\section*{Dynamic polarisability of the hydrogen atom from its Cauchy moments}

\subsection*{Problem}

A hydrogen atom in its $1s$ ground state lies in a uniform electric field $\mathcal E(t)=\mathcal E_0\cos\omega t$ directed along $z$. Treat the atom nonrelativistically, with a fixed point nucleus and without spin or radiative damping, and work to first order in $\mathcal E_0$. The electron has mass $m$ and charge $-e$. The polarisability $\alpha(\omega)$ is defined by the induced dipole moment, $\mu_z(t)=\alpha(\omega)\,\mathcal E(t)$.

For an atom with $N$ electrons put $D=\sum_{i=1}^N z_i$ and $D_{n0}=\langle n|D|0\rangle$, and let $\hbar\omega_n$ be the energy of state $|n\rangle$ above the ground state $|0\rangle$. The atomic units of angular frequency and of polarisability are
\begin{equation}
\omega_{\mathrm a}=\frac{E_{\mathrm h}}{\hbar},\qquad
\alpha_{\mathrm a}=\frac{e^2}{m\omega_{\mathrm a}^2}=4\pi\varepsilon_0a_0^3 .
\label{eq:units}
\end{equation}
With the reduced frequencies $w=\omega/\omega_{\mathrm a}$ and $w_n=\omega_n/\omega_{\mathrm a}$, define the dimensionless oscillator strengths and their moments by
\begin{equation}
f_n=\frac{2m\omega_n}{\hbar}\,|D_{n0}|^2,\qquad S(j)=\sum_n f_n\,w_n^{\,j}.
\label{eq:def}
\end{equation}
Sums over $n$ run over the dipole-allowed states, those with $D_{n0}\neq0$, in order of increasing energy, and include the integral over the continuum.

\paragraph{Data.} The bound levels of hydrogen are $-E_{\mathrm h}/(2\nu^2)$ with $\nu=1,2,\dots$, and two of the normalised radial functions are
\begin{equation}
R_{1s}=\frac{2\,e^{-r/a_0}}{a_0^{3/2}},\qquad
R_{2p}=\frac{r\,e^{-r/2a_0}}{2\sqrt6\,a_0^{5/2}} .
\end{equation}
The ground state has the moments
\begin{equation}
S(-2)=9/2,\qquad S(-4)=319/12.
\end{equation}
The constants are $E_{\mathrm h}=27.2114\ \mathrm{eV}$, $a_0=0.52918\ \text{\AA}$, $hc=1239.84\ \mathrm{eV\,nm}$ and $\varepsilon_0=8.8542 \times 10^{-12}\ \mathrm{C\,V^{-1}\,m^{-1}}$.

\begin{enumerate}
\item[(a)] Derive $\alpha(\omega)$ as a sum over oscillator strengths.
\item[(b)] Prove that $S(0)=N$, and find $w_1$ and $f_1$ for hydrogen.
\item[(c)] Expand $\alpha$ in powers of $w^2$ and find the range of convergence of this Cauchy series.
\item[(d)] Show that $\rho_k=S(-2k-2)/S(-2k-4)$ decreases monotonically to $w_1^2$. Evaluate the upper bounds on $\hbar\omega_1$ that follow from $S(0)$, $S(-2)$ and $S(-4)$.
\item[(e)] Find the static polarisability. For the vacuum wavelength $\lambda=248\ \mathrm{nm}$ and $\mathcal E_0=1.0 \times 10^{7}\ \mathrm{V\,m^{-1}}$, find lower and upper bounds on $\alpha$ and on the amplitude of the induced dipole moment. Decide whether the series can be used at $\lambda'=110\ \mathrm{nm}$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Sum over states.}
The dipole operator is $-eD$, so the perturbation is $+eD\,\mathcal E(t)$. Switch it on from $t=-\infty$ with a factor $e^{\eta t}$, $\eta>0$. The ground state has definite parity, so $D_{00}=0$ and its amplitude is unchanged to first order. Apart from an overall phase, the state is
\begin{equation}
|\psi(t)\rangle=|0\rangle+\sum_n c_n(t)\,e^{-i\omega_nt}|n\rangle ,
\end{equation}
and the Schr\"odinger equation gives, to first order,
\begin{equation}
i\hbar\,\dot c_n=e\mathcal E_0D_{n0}\,e^{\eta t}\,e^{i\omega_nt}\cos\omega t .
\end{equation}
Integration with $c_n(-\infty)=0$ yields
\begin{equation}
c_n(t)=-\frac{e\mathcal E_0D_{n0}}{2\hbar}\,e^{\eta t}
\left[\frac{e^{i(\omega_n+\omega)t}}{\omega_n+\omega-i\eta}
+\frac{e^{i(\omega_n-\omega)t}}{\omega_n-\omega-i\eta}\right].
\end{equation}
Let $|\omega|$ lie below the ionisation threshold and differ from every $\omega_n$. No denominator then vanishes as $\eta\to0$, and the induced moment is
\begin{equation}
\begin{aligned}
\mu_z(t)&=-2e\,\mathrm{Re}\sum_n D_{n0}^{*}\,c_n(t)\,e^{-i\omega_nt}\\
&=\frac{e^2}{\hbar}\sum_n|D_{n0}|^2
\left[\frac1{\omega_n+\omega}+\frac1{\omega_n-\omega}\right]\mathcal E_0\cos\omega t .
\end{aligned}
\end{equation}
The bracket equals $2\omega_n/(\omega_n^2-\omega^2)$. With Eqs.~\eqref{eq:units} and \eqref{eq:def},
\begin{equation}
\boxed{\;\alpha(\omega)=\frac{e^2}{m}\sum_n\frac{f_n}{\omega_n^2-\omega^2}
=\alpha_{\mathrm a}\sum_n\frac{f_n}{w_n^2-w^2}\;}
\label{eq:sos}
\end{equation}
The last sum is dimensionless, and $\alpha_{\mathrm a}=1.649 \times 10^{-41}\ \mathrm{C\,m^2\,V^{-1}}$ carries the unit of dipole moment per field.

\paragraph{(b) Sum rule and first transition.}
The Coulomb potential in the unperturbed Hamiltonian $H_0$ commutes with $D$. The kinetic energy gives $[H_0,D]=-(i\hbar/m)\sum_i p_{z,i}$, and hence $[D,[H_0,D]]=N\hbar^2/m$. Taking the ground-state expectation value and inserting a complete set of eigenstates,
\begin{equation}
2\sum_n\hbar\omega_n|D_{n0}|^2=\frac{N\hbar^2}{m},
\qquad\text{so that}\qquad S(0)=\sum_nf_n=N .
\end{equation}
This is the Thomas--Reiche--Kuhn sum rule. For hydrogen $S(0)=1$.

By the dipole selection rules, $z$ connects $1s$ to the $p$ states with zero magnetic quantum number. The lowest is $2p_z$, with $w_1=\frac12-\frac18=\frac38$. The angular integral contributes $1/\sqrt3$, so
\begin{equation}
D_{10}=\frac1{\sqrt3}\int_0^\infty R_{2p}R_{1s}\,r^3\,dr=\frac{2^{15/2}}{3^5}\,a_0 .
\end{equation}
Since $E_{\mathrm h}=\hbar^2/(ma_0^2)$,
\begin{equation}
f_1=2w_1\frac{D_{10}^2}{a_0^2}=\frac{2^{13}}{3^9}=0.4162.
\end{equation}
The remaining strength $1-f_1>0$ belongs to states with $w_n\ge\bar w=\frac12-\frac1{18}=\frac49$.

\paragraph{(c) Cauchy series.}
For real $w$ with $|w|<w_1$, each denominator in Eq.~\eqref{eq:sos} has the convergent geometric expansion
\begin{equation}
\frac1{w_n^2-w^2}=\sum_{k=0}^\infty\frac{w^{2k}}{w_n^{2k+2}} .
\end{equation}
All terms are non-negative, so the sums over $n$ and $k$ may be interchanged:
\begin{equation}
\boxed{\;\frac{\alpha(\omega)}{\alpha_{\mathrm a}}=\sum_{k=0}^\infty S(-2k-2)\,w^{2k}
=S(-2)+S(-4)\,w^2+\cdots\;}
\label{eq:cauchy}
\end{equation}
To find the range of convergence, separate the first transition from the rest. The results of (b) give, for $k\ge0$,
\begin{equation}
f_1\le w_1^{2k+2}\,S(-2k-2)\le f_1+(1-f_1)\left(\frac{w_1}{\bar w}\right)^{2k+2}\le1 .
\label{eq:squeeze}
\end{equation}
The term of order $k$ in Eq.~\eqref{eq:cauchy} therefore lies between $f_1$ and $1$ times $w_1^{-2}(w/w_1)^{2k}$. By comparison with the geometric series, the Cauchy series converges for $|w|<w_1$ and diverges for $|w|\ge w_1$. Convergence thus requires a photon energy below $\hbar\omega_1=\frac38E_{\mathrm h}=10.20\ \mathrm{eV}$, that is, a wavelength above $121.5\ \mathrm{nm}$.

\paragraph{(d) Ratios of successive moments.}
Let $k\ge-1$. The Cauchy--Schwarz inequality, applied to $\sqrt{f_n}\,w_n^{-k-1}$ and $\sqrt{f_n}\,w_n^{-k-3}$, gives
\begin{equation}
S(-2k-4)^2<S(-2k-2)\,S(-2k-6).
\end{equation}
The inequality is strict because more than one frequency carries oscillator strength. Division by $S(-2k-4)\,S(-2k-6)$ gives $\rho_{k+1}<\rho_k$.

Since $w_1<\bar w$, Eq.~\eqref{eq:squeeze} shows that $w_1^{2k+2}S(-2k-2)\to f_1$ as $k\to\infty$. Consequently
\begin{equation}
\rho_k=w_1^2\,\frac{w_1^{2k+2}\,S(-2k-2)}{w_1^{2k+4}\,S(-2k-4)}\longrightarrow w_1^2,
\qquad \rho_{-1}>\rho_0>\rho_1>\dots>w_1^2 .
\label{eq:ratios}
\end{equation}
Each ratio thus supplies a bound $\hbar\omega_1<\sqrt{\rho_k}\,E_{\mathrm h}$. The data give
\begin{equation}
\begin{aligned}
\rho_{-1}&=\frac{S(0)}{S(-2)}=0.2222, &\qquad \hbar\omega_1&<12.83\ \mathrm{eV},\\
\rho_0&=\frac{S(-2)}{S(-4)}=0.1693, &\qquad \hbar\omega_1&<11.20\ \mathrm{eV}.
\end{aligned}
\end{equation}
The limit of the ratios is $w_1^2=0.1406$. The two energy bounds exceed $\hbar\omega_1$ by $25.7\,\%$ and $9.7\,\%$, respectively.

\paragraph{(e) Numerical values.}
At $w=0$ the series reduces to its first term:
\begin{equation}
\alpha(0)=\tfrac92\,\alpha_{\mathrm a}=7.419 \times 10^{-41}\ \mathrm{C\,m^2\,V^{-1}} .
\end{equation}
At $\lambda=248\ \mathrm{nm}$ the reduced frequency is
\begin{equation}
w=\frac{hc/\lambda}{E_{\mathrm h}}
=\frac{4.999\ \mathrm{eV}}{27.2114\ \mathrm{eV}}=0.1837<w_1 ,
\end{equation}
so the series converges. Its first two terms give
\begin{equation}
S(-2)+S(-4)\,w^2=\tfrac92+0.897=5.397.
\label{eq:two}
\end{equation}

The higher moments follow from $S(-4)$ by repeated division: $S(-2k-2)=S(-4)/(\rho_1\rho_2\cdots\rho_{k-1})$ for $k\ge2$. By Eq.~\eqref{eq:ratios}, each of these $k-1$ ratios lies between $w_1^2$ and $\rho_0$, so
\begin{equation}
\frac{S(-4)}{\rho_0^{\,k-1}}<S(-2k-2)<\frac{S(-4)}{w_1^{2k-2}},\qquad k\ge2 .
\end{equation}
Insert these bounds in Eq.~\eqref{eq:cauchy} and sum the two geometric series. For $0<|w|<w_1$,
\begin{equation}
S(-2)+\frac{S(-4)\,w^2}{1-w^2/\rho_0}
<\frac{\alpha(\omega)}{\alpha_{\mathrm a}}
<S(-2)+\frac{S(-4)\,w^2}{1-w^2/w_1^2}.
\label{eq:bounds}
\end{equation}
With $w^2/\rho_0=0.1994$ and $w^2/w_1^2=0.2400$, this becomes
\begin{equation}
\boxed{\;5.621\,\alpha_{\mathrm a}<\alpha<5.681\,\alpha_{\mathrm a}\;}
\end{equation}
or, in SI units,
\begin{equation}
9.267 \times 10^{-41}\ \mathrm{C\,m^2\,V^{-1}}<\alpha<9.366 \times 10^{-41}\ \mathrm{C\,m^2\,V^{-1}} .
\end{equation}
The half-width of this interval is $0.53\,\%$ of its midpoint. The two-term value of Eq.~\eqref{eq:two} falls short of $\alpha/\alpha_{\mathrm a}$ by between $4.0\,\%$ and $5.0\,\%$. Multiplication by $\mathcal E_0=1.0 \times 10^{7}\ \mathrm{V\,m^{-1}}$ bounds the amplitude of the induced dipole moment:
\begin{equation}
9.267 \times 10^{-34}\ \mathrm{C\,m}<\alpha\mathcal E_0<9.366 \times 10^{-34}\ \mathrm{C\,m}.
\end{equation}
Because $\alpha>0$, the moment oscillates in phase with the field.

The plot below shows the two bounds of Eq.~\eqref{eq:bounds} and the two-term value $S(-2)+S(-4)\,w^2$ as functions of $w$, together with the full sum of Eq.~\eqref{eq:sos}, evaluated numerically from the known bound and continuum oscillator strengths of hydrogen, which are not derived here. Up to the marked frequency, $w=0.1837$ for $\lambda=248\ \mathrm{nm}$, the bounds nearly coincide. As $w$ approaches the resonance at $w_1=\frac38$ they spread apart, with the full sum rising steeply between them, while the two-term value falls far short.

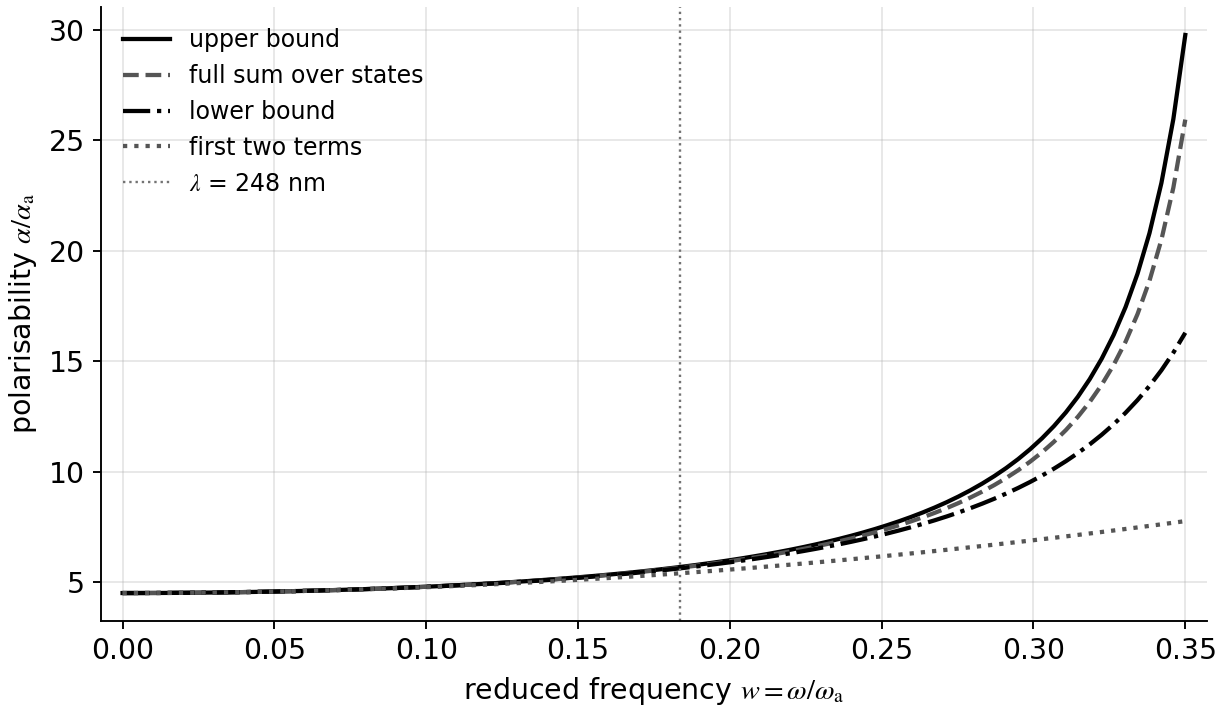

At $\lambda'=110\ \mathrm{nm}$ the reduced frequency is $w'=0.4142$, which lies between $w_1$ and $\bar w$. The ratio of successive terms of the Cauchy series is $w'^2/\rho_k$ and tends to $(w'/w_1)^2=1.22>1$, so the series diverges and cannot be used. No transition frequency coincides with $w'$, so the polarisability at this wavelength is finite and is given by Eq.~\eqref{eq:sos}.